\section*{Response of retained solvent to exhaust, temperature and resin}

A resist film sits in a bake chamber whose exhaust removes solvent vapour at a finite rate, so some vapour stays above the film and some solvent stays in it. I ask how the retained solvent fraction changes if I (a) cut the exhaust, (b) lower the total pressure, (c) raise the temperature, (d) make the resin less compatible with the solvent, (e) shorten its chains, or (f) double the film thickness. For each change I first predict sign and size from the law for a nearly dry film, and then solve the full equilibrium condition.

\subsection*{Premises}

The solvent of my model stands for ethyl lactate and the polymer for a hydroxystyrene resin. All material parameters are assumed round values, so the numerical results belong to the model.

I take the film to be uniform and rubbery, by which I mean that it reaches mixing equilibrium and swells without elastic stress. Volumes are additive, the polymer does not evaporate, the carrier gas does not dissolve, and I leave interfaces out of the free energy. The solvent has molar volume $v$ and volume fraction $\phi$. The chains have molar volume $Nv$ with $N>1$, and I write $\epsilon=1/N$, so that long chains correspond to $\epsilon=0$. The Flory--Huggins parameter $\chi$ refers to the volume of one solvent molecule, is independent of composition and chain length, and lies in the range $0\le\chi\le 1/2$.

The gas is ideal and well mixed, with volume $V$, total pressure $P$, solvent partial pressure $p$ and the same temperature $T$ as the film. Solvent enters the chamber from outside at an imposed molar rate $S$. The exhaust withdraws gas at a total molar rate $Q$, and clean carrier gas makes up the balance. By exhaust-limited I mean that the film is in equilibrium with the gas at each instant, while the amounts of solvent in the gas, $n_g$, and in the film, $n_f$, obey
\begin{equation}
\frac{d(n_g+n_f)}{dt}=S-Q\,\frac{p}{P}.
\label{eq:balance}
\end{equation}
In the steady state the left side vanishes, and
\begin{equation}
p=\frac{PS}{Q}.
\label{eq:p}
\end{equation}

I take the saturation pressure of the pure solvent to be independent of $P$ and to follow the Clausius--Clapeyron law for an ideal vapour, with a constant molar heat of vaporisation $L$ and with the liquid volume dropped beside the vapour volume. I take $\chi$ to be linear in $1/T$. With $R$ the gas constant and $T_0$ a reference temperature,
\begin{equation}
p_{\rm sat}=p_0\exp\left[\frac{L}{R}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right],
\qquad
\chi=\chi_0+B\left(\frac{1}{T}-\frac{1}{T_0}\right).
\label{eq:T}
\end{equation}

\subsection*{The isotherm and its dry limit}

For $n_f$ moles of solvent and $n_p$ moles of chains, the Flory--Huggins free energy of mixing is
\begin{equation}
\frac{\Delta G}{RT}=n_f\ln\phi+n_p\ln(1-\phi)+\chi n_f(1-\phi),
\qquad
\phi=\frac{n_f}{n_f+Nn_p}.
\label{eq:G}
\end{equation}
Its derivative with respect to $n_f$ at fixed $n_p$ is the chemical potential of the solvent in the film, measured from the pure liquid in units of $RT$. The same quantity in the ideal gas is $\ln a$, where $a=p/p_{\rm sat}$ is the activity. Using $\partial\phi/\partial n_f=\phi(1-\phi)/n_f$ and equating the two, I get
\begin{equation}
\ln a=\ln\phi+(1-\epsilon)(1-\phi)+\chi(1-\phi)^2 .
\label{eq:iso}
\end{equation}
For long chains this is
\begin{equation}
\frac{p}{p_{\rm sat}}=\phi\,\exp\left[1-\phi+\chi(1-\phi)^2\right].
\label{eq:long}
\end{equation}
The logarithmic slope of \eqref{eq:iso} is
\begin{equation}
\frac{\partial\ln a}{\partial\ln\phi}=(1-\phi)(1-2\chi\phi)+\epsilon\phi ,
\label{eq:slope}
\end{equation}
which is positive for $0<\phi<1$ in my range of $\chi$. Since $a$ runs from 0 to 1 over that interval, each activity below 1 fixes a single $\phi$.

For a nearly dry film I replace $1-\phi$ by 1 in \eqref{eq:iso} and obtain a law of Henry's form,
\begin{equation}
\phi_H=a\,e^{-(1+\chi-\epsilon)},
\qquad
\phi_H=\frac{p}{p_{\rm sat}}\,e^{-(1+\chi)}\quad\text{for long chains}.
\label{eq:dry}
\end{equation}
Keeping the terms just dropped, I can rewrite \eqref{eq:iso} as
\begin{equation}
\phi=\phi_H\,e^{w},
\qquad
w=(1+2\chi-\epsilon)\phi-\chi\phi^2 .
\label{eq:w}
\end{equation}
Here $0<w\le 2\phi$, so the dry law underestimates the retained fraction, by a factor no larger than $e^{2\phi}$.

\subsection*{Rules for the response}

I differentiate \eqref{eq:iso} at $\epsilon=0$ and insert \eqref{eq:T}:
\begin{equation}
d\ln\phi=\Gamma\left[d\ln p-\frac{q}{RT^2}\,dT-(1-\phi)^2\,d\chi_0+(1-\phi)\,d\epsilon\right],
\label{eq:resp}
\end{equation}
where
\begin{equation}
\Gamma=\frac{1}{(1-\phi)(1-2\chi\phi)},
\qquad
q=L-RB(1-\phi)^2 .
\label{eq:gain}
\end{equation}
The gain $\Gamma$ exceeds 1 and tends to 1 as the film dries. The quantity $q$ equals $RT^2\,\partial\ln p/\partial T$ at fixed $\phi$, so it is the molar heat of desorption; its dry limit is $q_H=L-RB$.

For a finite change from a long-chain reference state at $T_0$, I mark the new state by a prime and call $r=\phi'/\phi$ the response. The dry law predicts
\begin{equation}
r_H=\frac{p'}{p}\,
\exp\left[-\frac{q_H}{R}\left(\frac{1}{T_0}-\frac{1}{T'}\right)-\Delta\chi_0+\epsilon'\right],
\label{eq:rH}
\end{equation}
and \eqref{eq:w} gives $r=r_H\,e^{w'-w}$. My predictions come from \eqref{eq:resp} and \eqref{eq:rH}; my calculated values are numerical roots of \eqref{eq:iso}.

\subsection*{Reference state}

I set $T_0=400$~K, $P=100$~kPa, $S=0.02$~mmol/s and $Q=1$~mmol/s. For the solvent I assume $p_0=40$~kPa and $L=45$~kJ/mol. For the mixture I assume long chains, $\chi_0=0.2$ and $B=-200$~K; the negative $B$ makes mixing exothermic in the model.

Equation \eqref{eq:p} gives $p=2$~kPa, so $a=0.0500$. The dry law gives $\phi_H=1.506$\,\%, and the root of \eqref{eq:long} is $\phi=1.539$\,\%, with $\Gamma=1.022$. Each change below starts from this state and leaves the other inputs fixed.

\subsection*{(a) I cut the exhaust}

\emph{Prediction.} The same solvent flow has to leave in half as much gas when I halve $Q$, so $p$ doubles and the dry law gives $r_H=2$. Because $\Gamma>1$, the full response is larger than 2. To first order in $\phi$ the difference $w'-w$ is $(1+2\chi)\phi$, and I expect
\begin{equation}
r\approx 2\left[1+(1+2\chi)\phi\right]=2.043.
\end{equation}
A cut to one tenth gives $r_H=10$. The relative excess over the dry law should then be greater, since $w$ grows with $\phi$.

\emph{Calculation.} Halving $Q$ gives $\phi'=3.147$\,\% and $r=2.045$, an excess of $2.3$\,\% over $r_H$. The cut to one tenth raises the activity to $0.500$ and gives $\phi'=19.7$\,\% and $r=12.8$, an excess of $28$\,\%. The retained fraction thus rises faster than $1/Q$.

The root of the full isotherm bends upward, away from the straight line of the dry law, as the exhaust is cut. I plot both against $Q$ on logarithmic axes, for long chains at $T_0=400$~K, $P=100$~kPa, $S=0.02$~mmol/s and $\chi_0=0.2$. The curves nearly coincide at the reference rate and at half of it, but at one tenth the film holds $19.7$\,\% solvent where the dry law gives $15.1$\,\%.

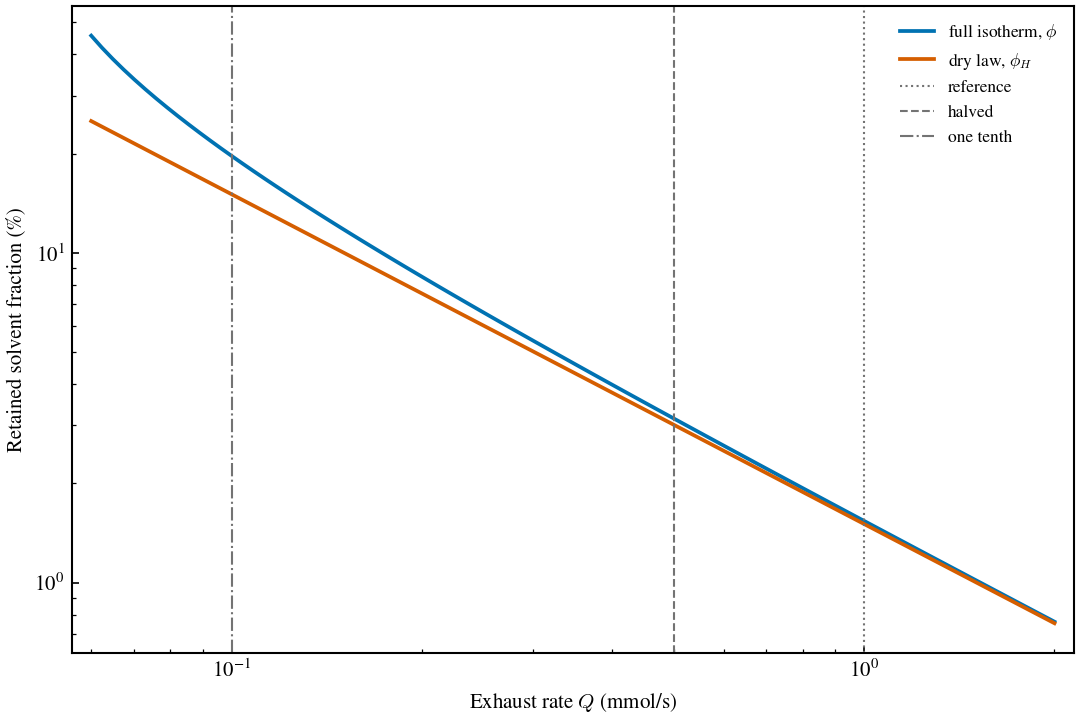

\subsection*{(b) I halve the total pressure}

\emph{Prediction.} At fixed molar flows the solvent mole fraction $S/Q$ stays the same, so $p$ halves with $P$ and $r_H=1/2$. A gain above 1 amplifies a fall as it does a rise, and I expect $r$ slightly below $1/2$.

\emph{Calculation.} The root is $\phi'=0.7610$\,\%, and $r=0.4946$.

The answer depends on what the exhaust holds fixed. If it holds the volume rate $U=QRT/P$ instead of $Q$, then \eqref{eq:p} becomes $p=SRT/U$. This does not contain $P$, and halving the total pressure then gives $r=1$.

\subsection*{(c) I raise the temperature}

\emph{Prediction.} I warm film and gas by $10$~K at fixed $P$, $S$ and $Q$, so $p$ is unchanged. The saturation pressure rises, which lowers the activity. With $B<0$ the parameter $\chi$ rises too, which lowers the uptake at a given activity. Both effects dry the film. In the dry limit the initial relative rate of fall is $q_H/(RT_0^2)=3.51$\,\% per kelvin, with $q_H=46.7$~kJ/mol, and \eqref{eq:rH} gives $r_H=0.7102$ for the whole step.

To find the side on which the full result lies, I compare $\Gamma q$ with $q_H$. I have $\Gamma\ge 1/(1-\phi)$ and
\begin{equation}
\frac{q}{1-\phi}-q_H=\phi\left[\frac{L}{1-\phi}+RB\right],
\end{equation}
which is positive because $L+RB>0$ for my parameters. The film should therefore dry somewhat more than $r_H$ says.

\emph{Calculation.} The saturation pressure becomes $55.6$~kPa and $\chi$ becomes $0.212$. The root is $\phi'=1.086$\,\%, so $r=0.7059$, below $r_H$ as predicted. The rise of $p_{\rm sat}$ supplies the share $L/q_H=96.4$\,\% of $\ln r_H$, and the change of $\chi$ supplies the rest.

\subsection*{(d) I make the resin less compatible}

\emph{Prediction.} I raise $\chi_0$ by an assumed $\Delta\chi_0=0.2$. A solvent molecule surrounded by polymer then costs an extra free energy of $RT\Delta\chi_0$ per mole, so the uptake falls by the Boltzmann factor $r_H=e^{-\Delta\chi_0}=0.8187$. From \eqref{eq:resp},
\begin{equation}
\frac{\partial\ln\phi}{\partial\chi_0}=-\frac{1-\phi}{1-2\chi\phi},
\end{equation}
whose magnitude is below 1 for $\chi<1/2$. The weight $(1-\phi)^2$ on the interaction term outweighs the gain, and this time I expect a slightly smaller fall than the dry law gives.

\emph{Calculation.} The root is $\phi'=1.261$\,\%, and $r=0.8197$, above $r_H$ as predicted.

\subsection*{(e) I shorten the chains}

\emph{Prediction.} I replace the long chains by chains with an assumed $N=20$. At fixed polymer volume there are now more chains to gain translational entropy on dilution, through the term $n_p\ln(1-\phi)$ in \eqref{eq:G}. Uptake is favoured, and $r_H=e^{1/N}=1.051$. The full initial slope from \eqref{eq:resp} is $\partial\ln\phi/\partial\epsilon=1/(1-2\chi\phi)=1.006$, against 1 for the dry law, so I expect $r$ close to $r_H$.

\emph{Calculation.} The root of \eqref{eq:iso} is $\phi'=1.618$\,\%, and $r=1.052$. The shorter chains retain $5.2$\,\% more solvent by volume fraction.

\subsection*{(f) I double the thickness}

\emph{Prediction.} Neither \eqref{eq:p} nor \eqref{eq:iso} contains the thickness, so $r=1$ and the amount of solvent in the film doubles. The exhaust has a larger store to empty after a disturbance, so the return to the steady state should be slower. The store in the gas is unchanged, so the relaxation time should grow by less than a factor of 2.

\emph{Calculation.} For a film of area $A$ and dry thickness $h$ the two stores are
\begin{equation}
n_g=\frac{pV}{RT},
\qquad
n_f=\frac{Ah}{v}\,\frac{\phi}{1-\phi}.
\end{equation}
Linearising \eqref{eq:balance} about the steady state at fixed $T$, I find that a small disturbance of $p$ decays as $e^{-t/\tau}$, with $\tau=(P/Q)\,d(n_g+n_f)/dp$. With $d\phi/dp=\Gamma\phi/p$ and \eqref{eq:p}, this becomes
\begin{equation}
\tau=\frac{PV}{QRT}+\frac{Ah}{vS}\,\frac{\Gamma\phi}{(1-\phi)^2}.
\end{equation}
I set $V=100$~cm$^3$, $A=700$~cm$^2$ and $h=1000$~nm, and I assume $v=120$~cm$^3$/mol. The gas term is $3.01$~s and the film term is $0.473$~s. Doubling $h$ doubles the film term and takes $\tau$ from $3.48$~s to $3.95$~s, a factor of $1.14$.

\subsection*{The changes side by side}

Every state in the table has $a<1$ and $0\le\chi\le 1/2$, as the premises require.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted $r_H$ & Calculated $r$ & $\phi'$ (\%) \\
\hline
(a) $Q$ halved & $2$ & $2.045$ & $3.15$ \\
(a) $Q$ cut to one tenth & $10$ & $12.79$ & $19.7$ \\
(b) $P$ halved at fixed $Q$ & $1/2$ & $0.4946$ & $0.761$ \\
(c) $T$ raised by $10$ K & $0.7102$ & $0.7059$ & $1.09$ \\
(d) $\chi_0$ raised by $0.2$ & $0.8187$ & $0.8197$ & $1.26$ \\
(e) chains shortened to $N=20$ & $1.051$ & $1.052$ & $1.62$ \\
(f) $h$ doubled & $1$ & $1$ & $1.54$ \\
\hline
\end{tabular}
\end{center}

The dry law gives the right direction in each case. It gives the ratio to within $3$\,\% in each case except the cut to one tenth, where the film takes up the most solvent.

Since (a) and (c) act in opposite directions, I can ask which temperature $T_c$ undoes a halving of the exhaust. I hold $\phi$ at its reference value in \eqref{eq:long}, double $p$ and insert \eqref{eq:T}. Both $\ln p_{\rm sat}$ and $\chi$ are linear in $1/T$, so without any expansion in $\phi$,
\begin{equation}
\frac{1}{T_0}-\frac{1}{T_c}=\frac{R\ln 2}{q}.
\end{equation}
With $q=46.6$~kJ/mol this gives $T_c=420.8$~K, where $\chi=0.225$ is still within my range. In the model, a bake hotter by $20.8$~K restores the retained fraction of $1.54$\,\% after half the exhaust flow is lost.